Consider a circular silicon film, 400 nm thick, clamped at its rim over a gas-filled cavity. Let it rise by $w_0$ at the centre, with the profile $w=w_0(1-r^2/R^2)^2$ that a stress-free clamped plate takes under uniform pressure. Three energies then compete:

$$U=\frac{32\pi D}{3R^2}\,w_0^2-\frac{2\pi}{3}\,\sigma h\,w_0^2-\frac{\pi R^2}{3}\,p\,w_0 .$$

The first is the bending cost, with $D$ the bending rigidity. The second is the energy released when a film of thickness $h$ under compression $\sigma$ gains length by tilting. The third is the work of the gas at excess pressure $p$.

Both quadratic terms scale as $w_0^2$, so compression acts as a negative spring. Minimising $U$ gives

$$w_0=\frac{pR^4}{64D}\;\frac{1}{1-\sigma/\sigma_b},\qquad \sigma_b\approx\frac{16D}{hR^2}.$$

The last factor is the gain, the rise relative to that of an uncompressed film at the same pressure. At $\sigma_b$ the net stiffness vanishes and the flat film buckles.

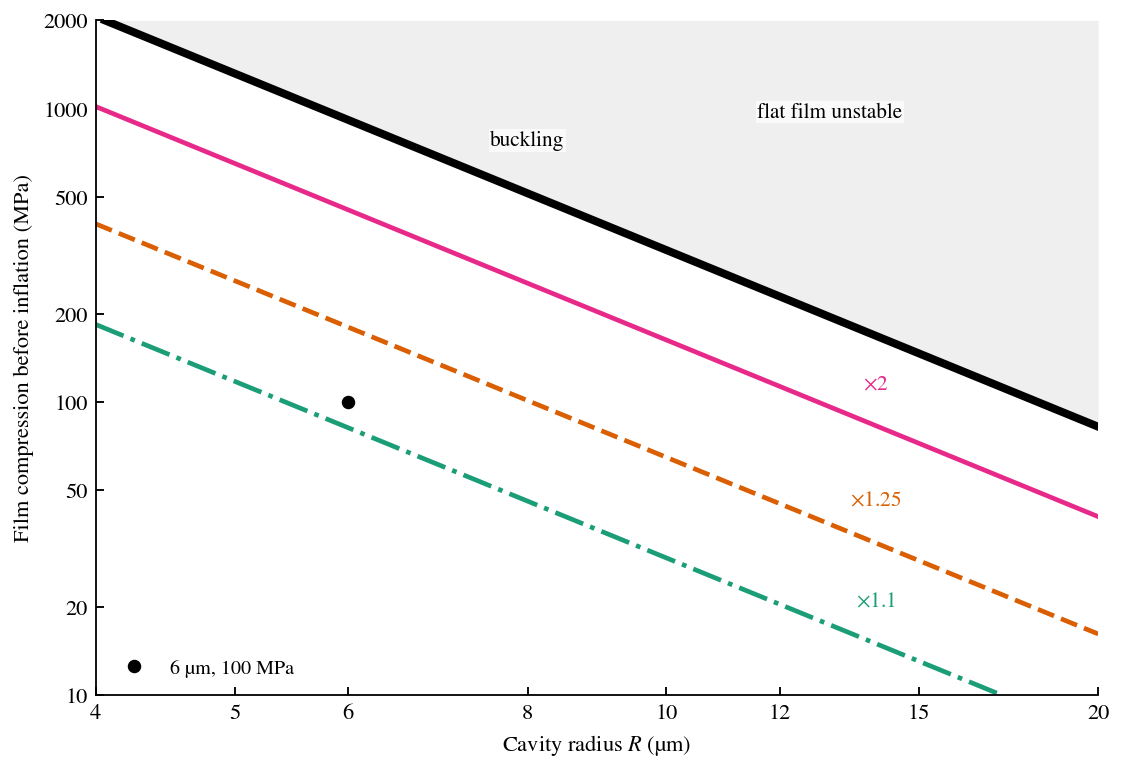

**Slope.** Bending resists less in a wide film, hence $\sigma_b\propto R^{-2}$. On logarithmic axes this is a straight line: follow the black one from 10 to 20 µm and the stress falls by a factor of four.

**Spacing.** The gain depends only on $\sigma/\sigma_b$, so each coloured line is the black one shifted down by a fixed factor. Gains of 2, 1.25 and 1.1 require $\sigma/\sigma_b=1/2$, $1/5$ and $1/11$. Test these fractions along any vertical.

They hold to within about 2 %, although the lines come from the exact linear plate solution, in which the profile changes with compression. The assumed profile does cost something in $\sigma_b$ itself, where the exact coefficient is 14.7 instead of 16. It is therefore better to take $\sigma_b$ from the black line and use the formula only for the gain.

**Gain at the dot.** Read the black line directly above the dot and insert your value in $1/(1-\sigma/\sigma_b)$. The result should lie between the labels of the two lines that enclose the dot. It is also the factor by which you would overestimate the gas pressure if you converted the measured rise while ignoring compression.

**A film that isn't drawn.** Since $D\propto h^3$, $\sigma_b\propto(h/R)^2$, and halving the thickness is equivalent to doubling the radius. For a 200 nm film with the dot's radius and stress, move right from the dot to 12 µm. There the black line stands near 230 MPa, so the gain is

$$\frac{1}{1-100/230}\approx1.8 .$$

Thinning has carried the film across the orange line and most of the way to the magenta one.

These estimates assume small deflections and a rigid rim. A real rim turns slightly, which lowers the buckling stress, and close to the black line the growing rise stretches the film and limits the gain.